# When a newly active vibration lowers the absorption

In an antiferroelectric, neighbouring sublattices carry opposite polarizations. A vibration in the size of this antipolar order has no dipole, so infrared light does not excite it. A static bias field changes that. It induces a small net polarization, and this couples the antipolar vibration to a polar one that light does drive.

Many people expect a vibration that has just become active to add absorption at its own frequency. The figure tests this in a uniform model crystal, not fitted to any particular material. The bias, the static coupling and the damping rates are the same in both panels; only the antipolar frequency differs. Follow the dotted line in each panel and note which curve is on top.

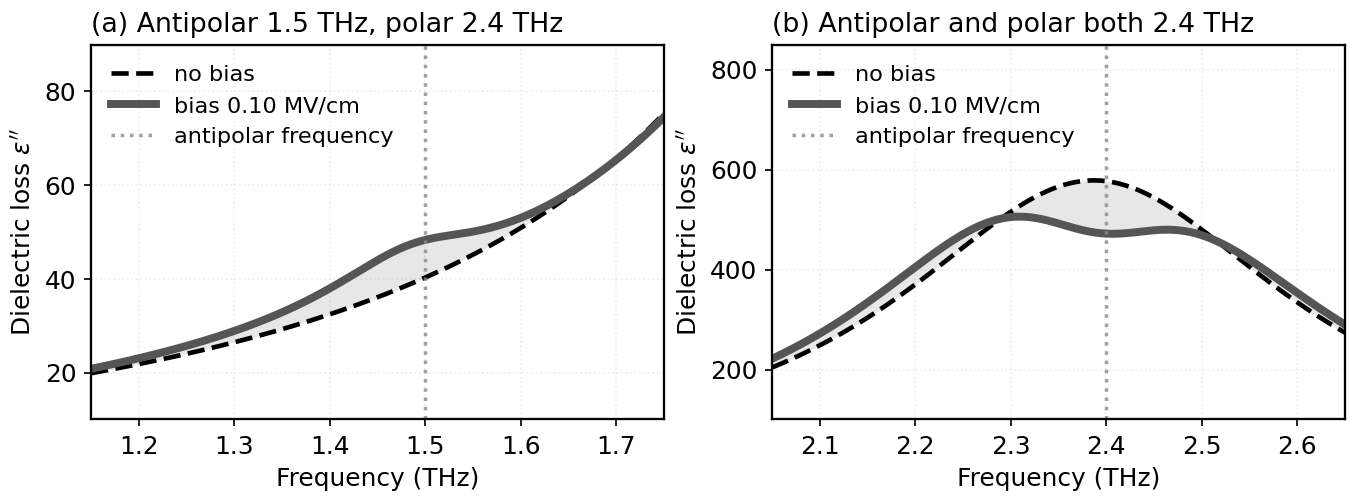

The expectation holds in (a) and fails in (b), where the bias carves a dip at the very frequency of the vibration it has activated.

## Drag with two effects

Light pushes only the polar coordinate. Let $e$ be the amplitude of its field and $p$ that of the oscillating polarization. At each frequency

$$(S-iD)\,p=e .$$

Here $S$ is the stiffness left over after inertia has been subtracted, and $D$ measures the drag. The dielectric loss follows from the imaginary part of $p/e$:

$$\varepsilon''\propto\frac{D}{S^2+D^2}.$$

The antipolar vibration is set in motion through the polar one and pushes back on it. At the antipolar frequency its own stiffness and inertia cancel, so only its friction remains, and the push-back acts on the polar coordinate as extra drag. The bias therefore raises $D$ at the dotted line in both panels, while $S$ hardly changes.

What more drag does to the loss depends on $S$:

- **Far below the polar resonance**, as in (a), $S$ is much larger than $D$. Stiffness sets the amplitude, and $\varepsilon''\propto D/S^2$. More drag means more loss.
- **At the polar resonance**, as in (b), $S$ is practically zero. Drag alone limits the amplitude, and $\varepsilon''\propto 1/D$. More drag means less loss, because the motion shrinks so much that the light delivers less power.

## One number for both panels

Panel (b) lets you measure the extra drag. Since the loss at the dotted line goes as $1/D$, divide the dashed value there by the solid one. The quotient is the factor by which the bias has multiplied $D$.

The same factor applies at the dotted line in (a). The original polar drag is proportional to frequency. So is the extra drag at the antipolar resonance, if the antipolar stiffness and damping rate are kept fixed, as they are here. Their ratio is therefore the same in both panels.

Now multiply the dashed value at the dotted line in (a) by your quotient. You should land within a unit or two of the solid curve, probably slightly above it, because the small $D^2$ in the denominator has grown too. A single increase in drag accounts for the rise in one panel and the fall in the other.

Between these two cases there must be an antipolar frequency at which the bias leaves the loss at that frequency unchanged. For a small increase in drag, this happens where $D/(S^2+D^2)$ is greatest as a function of $D$, namely at $D=S$. The polar vibration has its resonance at 2.4 THz and a damping rate of 0.5 THz, so the condition for the frequency $f$ in THz reads

$$2.4^2-f^2=0.5f,$$

which gives $f\approx2.2$ THz. With the antipolar vibration well below this frequency, weak bias adds loss at the dotted line; with the two vibrations at the same frequency, it removes loss there. Activating a vibration gives the light a new route to friction, but whether more energy is absorbed depends on what was limiting the motion before.